\section{Linear method on a two-configuration model}

\subsection{Least-squares form of the linear method}

Let $\Psi_0$ be a real trial function with parameters $p_1,\dots,p_N$, let $\Psi_i=\partial\Psi_0/\partial p_i$, and let the Hamiltonian $\hat H$ be real, Hermitian and independent of the parameters. A sample consists of $M$ configurations at which $\Psi_0\neq 0$, and $\langle\cdot\rangle$ denotes the plain average over these $M$ configurations. Define
\begin{equation}
O_i=\frac{\Psi_i}{\Psi_0},\qquad
\delta O_i=O_i-\langle O_i\rangle,\qquad
E_L=\frac{\hat H\Psi_0}{\Psi_0},\qquad
E_{L,j}=\frac{\partial E_L}{\partial p_j}=\frac{\hat H\Psi_j}{\Psi_0}-O_jE_L .
\end{equation}
The basis is $\bar\Psi_0=\Psi_0$ and $\bar\Psi_i=\Psi_i-\langle O_i\rangle\Psi_0$ for $i\ge 1$. Its members satisfy $\bar\Psi_i/\Psi_0=\delta O_i$ and
\begin{equation}
\frac{\hat H\bar\Psi_j}{\Psi_0}=\delta O_j\,E_L+E_{L,j},\qquad j\ge 1 .
\label{eq:action}
\end{equation}

For each $j$, the coefficients $A_{ij}$ are chosen to minimise
\begin{equation}
\Big\langle\Big(\frac{\hat H\bar\Psi_j}{\Psi_0}-\sum_i\frac{\bar\Psi_i}{\Psi_0}A_{ij}\Big)^2\Big\rangle .
\end{equation}
The normal equations are $SA=H$, with
\begin{equation}
S_{ij}=\Big\langle\frac{\bar\Psi_i}{\Psi_0}\frac{\bar\Psi_j}{\Psi_0}\Big\rangle,\qquad
H_{ij}=\Big\langle\frac{\bar\Psi_i}{\Psi_0}\frac{\hat H\bar\Psi_j}{\Psi_0}\Big\rangle .
\end{equation}
Since $\langle\delta O_i\rangle=0$, one has $S_{00}=1$ and $S_{0i}=S_{i0}=0$. With Eq.~\eqref{eq:action}, the elements for $i,j\ge1$ are
\begin{align}
S_{ij}&=\langle\delta O_i\,\delta O_j\rangle, & H_{00}&=\langle E_L\rangle,\nonumber\\
H_{i0}&=\langle\delta O_i\,E_L\rangle, & H_{0j}&=\langle\delta O_j\,E_L\rangle+\langle E_{L,j}\rangle,\nonumber\\
H_{ij}&=\langle\delta O_i\,\delta O_j\,E_L\rangle+\langle\delta O_i\,E_{L,j}\rangle . &&
\label{eq:elements}
\end{align}
For nonsingular $S$, the eigenvalue equation $Ac=Ec$ is equivalent to $Hc=ESc$. The matrix $H$ is kept as it stands, without symmetrisation.

\subsection{Strong zero-variance principle}

Suppose that some combination $\Phi=\sum_jc_j\bar\Psi_j$ with $c\neq0$ satisfies $\hat H\Phi=E\Phi$. This equation holds at every configuration, so
\begin{equation}
\sum_jH_{ij}c_j=\Big\langle\frac{\bar\Psi_i}{\Psi_0}\frac{\hat H\Phi}{\Psi_0}\Big\rangle
=E\Big\langle\frac{\bar\Psi_i}{\Psi_0}\frac{\Phi}{\Psi_0}\Big\rangle
=E\sum_jS_{ij}c_j .
\label{eq:proof}
\end{equation}
Thus $(E,\Phi)$ solves the sampled problem whatever the $M$ configurations are. The trial function $\Psi_0$ itself need not be an eigenfunction; it suffices that the span contains one.

Nonsingularity of $S$ makes this statement informative. If $Sv=0$ with $v\neq0$, then $v^{T}Sv=0$ shows that $\sum_iv_i\bar\Psi_i$ vanishes on the whole sample. Hence $v^TH=0$ as well as $v^TS=0$, and $\det(H-\lambda S)=0$ for every $\lambda$: the sample then selects no energy.

\subsection{Two electrons on two centres}

Consider two equal centres $a$ and $b$, such as a donor pair in a semiconductor or the protons of stretched H$_2$, each with one orthonormal orbital. The model Hamiltonian contains a hopping amplitude $-t$ with $t>0$, a repulsion $U>0$ for two electrons on one centre, and a site energy of zero. A configuration $(x_\uparrow,x_\downarrow)$ lists the centres of the spin-up and the spin-down electron. The orbitals $\sigma_{g,u}=(a\pm b)/\sqrt2$ give the closed-shell configurations
\begin{equation}
\Phi_g=\sigma_g^2:\ \tfrac12(1,1,1,1),\qquad
\Phi_u=\sigma_u^2:\ \tfrac12(1,-1,-1,1),
\end{equation}
with amplitudes in the order $aa,ab,ba,bb$. The Hamiltonian acts as
\begin{equation}
\hat H\Phi_g=\Big(\frac U2-2t\Big)\Phi_g+\frac U2\Phi_u,\qquad
\hat H\Phi_u=\frac U2\Phi_g+\Big(\frac U2+2t\Big)\Phi_u .
\end{equation}
Its two eigenvalues in this space and the ratio $q$ in the lower eigenfunction $\Phi_g+q\Phi_u$ are
\begin{equation}
E_\pm=\frac U2\pm W,\qquad W=\sqrt{\frac{U^2}{4}+4t^2},\qquad
q=\frac{4t-\sqrt{U^2+16t^2}}{U} .
\label{eq:exact}
\end{equation}

The trial function is $\Psi_0=\Phi_g+p\,\Phi_u$ with $-1<p<1$, so $\Psi_1=\Phi_u$. All sampled quantities take one value on the ionic configurations $aa,bb$ (label $I$) and one on the covalent configurations $ab,ba$ (label $C$):
\begin{align}
O_I&=\frac1{1+p}, & E_I&=U-2t\,\frac{1-p}{1+p}, & E_{I,1}&=\frac{4t}{(1+p)^2},\nonumber\\
O_C&=-\frac1{1-p}, & E_C&=-2t\,\frac{1+p}{1-p}, & E_{C,1}&=-\frac{4t}{(1-p)^2}.
\end{align}
A sample therefore enters through one number, the fraction $f=n/M$ of ionic configurations. Sampling from $\Psi_0^2$ gives it the expectation value
\begin{equation}
f_0=\frac{(1+p)^2}{2(1+p^2)} .
\end{equation}

With $\Delta=E_I-E_C=U+8tp/(1-p^2)$ and $g=\langle E_{L,1}\rangle$, Eq.~\eqref{eq:elements} becomes
\begin{align}
S_{11}&=\frac{4f(1-f)}{(1-p^2)^2}, & H_{00}&=E_C+f\Delta,\nonumber\\
H_{10}&=\frac{2f(1-f)}{1-p^2}\,\Delta, & H_{01}&=H_{10}+g,\nonumber\\
\frac{H_{11}}{S_{11}}&=(1-f)E_I+fE_C+4t\,\frac{1+p^2}{1-p^2}, & g&=\frac{8t(1+p^2)}{(1-p^2)^2}\,(f-f_0).
\label{eq:model}
\end{align}
The asymmetry $g$ has expectation value zero and vanishes on a given sample if and only if $f=f_0$.

\subsection{Cancellation of the sampling noise}

Let $0<f<1$, so that $S$ is nonsingular. The eigenvalues of $A=S^{-1}H$ follow from its trace and determinant. Because $E_I+E_C=U-4t(1+p^2)/(1-p^2)$, the trace is
\begin{equation}
H_{00}+\frac{H_{11}}{S_{11}}=U .
\end{equation}
For the determinant, insert $H_{11}/S_{11}=U-H_{00}$ and $H_{10}^2/S_{11}=f(1-f)\Delta^2$. The latter is the sample variance of $E_L$, so
\begin{equation}
\det A=U\langle E_L\rangle-\langle E_L^2\rangle-\frac{1-p^2}{2}\,\Delta\,g .
\end{equation}
This expression is linear in $f$ and is fixed by its values at the end points. At $f=0$ it equals $E_C(U-E_C-\Delta)=E_C(U-E_I)$. At $f=1$ it equals $(U-E_I)(E_I-\Delta)=(U-E_I)E_C$. Both values are $-4t^2$, hence
\begin{equation}
\det A=-4t^2\quad\text{for every } f,\qquad
\lambda^2-U\lambda-4t^2=0 .
\end{equation}
The roots are $E_\pm$ of Eq.~\eqref{eq:exact}.

The lower eigenvector is
\begin{equation}
c_0=1+(q-p)\langle O_1\rangle,\qquad c_1=q-p,\qquad
\langle O_1\rangle=\frac{2f-1-p}{1-p^2} .
\end{equation}
For $p\neq q$ it varies with $f$ through $\langle O_1\rangle$. The updated parameter
\begin{equation}
p'=p+\frac{c_1}{c_0-c_1\langle O_1\rangle}=q
\label{eq:update}
\end{equation}
does not, and one step reaches the eigenfunction from any $p$ in the stated interval.

\subsection{Effect of symmetrising}

Replace $H$ by $H^s=(H+H^T)/2$. The product $H_{01}H_{10}$ in the determinant becomes $(H_{10}+g/2)^2=H_{01}H_{10}+g^2/4$, while the trace is unchanged. The lower eigenvalue is then
\begin{equation}
E^s=\frac U2-\sqrt{W^2+\frac{g^2}{4S_{11}}},\qquad
\frac{g^2}{4S_{11}}=4t^2\Big(\frac{1+p^2}{1-p^2}\Big)^2\frac{(f-f_0)^2}{f(1-f)} .
\label{eq:sym}
\end{equation}
Thus the sampling error $E^s-E_-$ of the symmetrised energy is never positive on a nonsingular sample, and it vanishes if and only if $f=f_0$.

The error persists when the trial function is already the eigenfunction. For $p=q$ one has $\Delta=0$, so $E_L=E_-$ on both classes and $H_{10}=0$. However, $H_{01}=g$ survives, and symmetrising turns it into a coupling $g/2$ in both off-diagonal places. Since $2t(1+q^2)/(1-q^2)=W$, Eq.~\eqref{eq:sym} reduces to
\begin{equation}
E^s\big|_{p=q}=\frac U2-W\sqrt{1+\frac{(f-f_0)^2}{f(1-f)}} .
\label{eq:symexact}
\end{equation}

\subsection{Numerical values}

For a model donor pair, take the assumed parameters $t=$ 3 meV and $U=$ 30 meV. Equation~\eqref{eq:exact} gives $E_-=$ −1.155 meV and $q=$ −0.6770. The starting value is $p=$ −0.3, for which $f_0=$ 0.225. The table lists three samples of $M=$ 10 configurations with $n$ ionic members. Energies are in meV; $E$ and $p'$ come from the non-symmetric $H$, and $E^s$ and $p^s$ from $H^s$, with $p^s$ obtained by the update formula \eqref{eq:update} from the eigenvector of $H^s$.

\begin{center}
\begin{tabular}{cccccccc}
$n$ & $H_{00}$ & $H_{10}$ & $H_{01}$ & $E$ & $p'$ & $E^s$ & $p^s$\\
\hline
1 & −1.02 & 4.37 & 0.427 & −1.155 & −0.6770 & −1.430 & −0.4875\\
3 & 3.40 & 10.2 & 12.6 & −1.155 & −0.6770 & −1.199 & −0.7223\\
5 & 7.81 & 12.1 & 20.8 & −1.155 & −0.6770 & −1.633 & −0.7820
\end{tabular}
\end{center}

The non-symmetric problem returns $E_-$ and $q$ in each row. The symmetrised problem returns an energy below $E_-$ and a ratio different from $q$. By the variational principle, the expectation value of $\hat H$ in the function with ratio $p^s$ lies above $E_-$, so $E^s$ is not the energy of the function that it accompanies. With $p=q$ and $n=$ 1, Eq.~\eqref{eq:symexact} gives $E^s=$ −1.522 meV, again below $E_-$.

The symmetrised energy $E^s$ touches $E_-$ only at $f=f_0$ and falls below it on either side, whereas the lower eigenvalue of the non-symmetric problem stays at $E_-$ for every ionic fraction. Both are plotted against $f$ for the starting value $p=$ −0.3, with $t=$ 3 meV and $U=$ 30 meV.

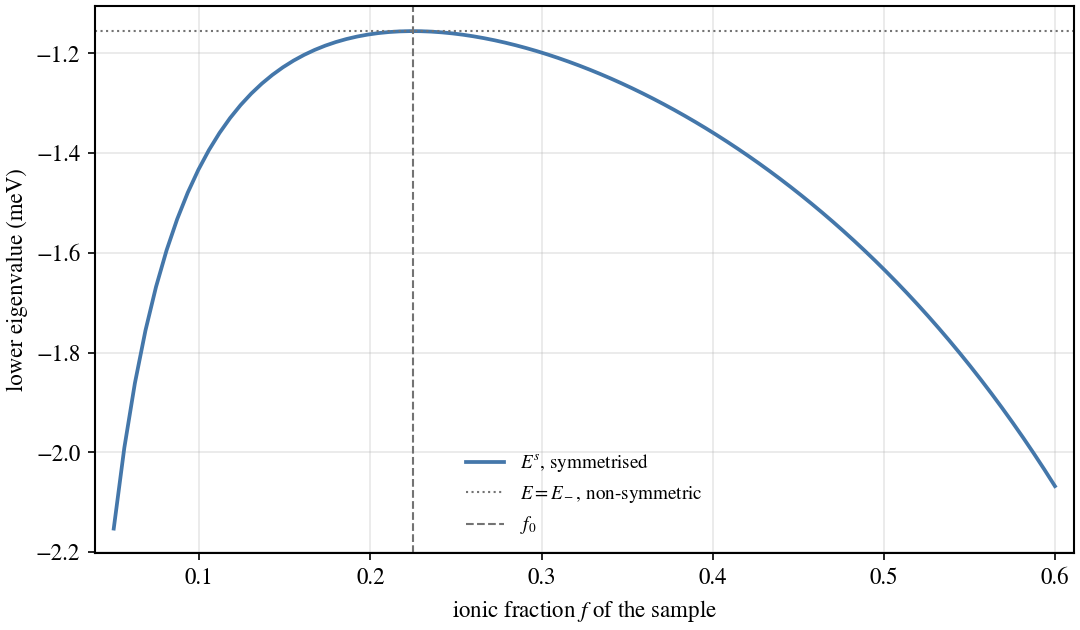

\subsection{Comparison with the general statement}

Equation~\eqref{eq:proof} promises one noise-free eigenpair for each eigenfunction in the span. Here $\Phi_g$ and $\Phi_u$ span two eigenfunctions, and both $E_-$ and $E_+$ are free of noise. If a larger problem has a span that contains a single eigenfunction, the proof covers that pair and makes no statement about the others.

The condition on the span is needed. With $\Phi_g$ as the sole basis function, the sampled energy is $\langle E_L\rangle=-2t+Uf$, which changes with $f$.

The condition on $S$ is needed too. A sample with $n=0$ or $n=M$ has $\delta O_1=0$ throughout, so $S_{11}=H_{10}=H_{11}=0$ and every $\lambda$ satisfies $\det(H-\lambda S)=0$. For independent draws from $\Psi_0^2$ this happens with probability $f_0^M+(1-f_0)^M$, which is 0.0784 for the starting value and sample size above. One ionic and one covalent configuration suffice to avoid it: a sample of two configurations then yields $E_-$ and $q$.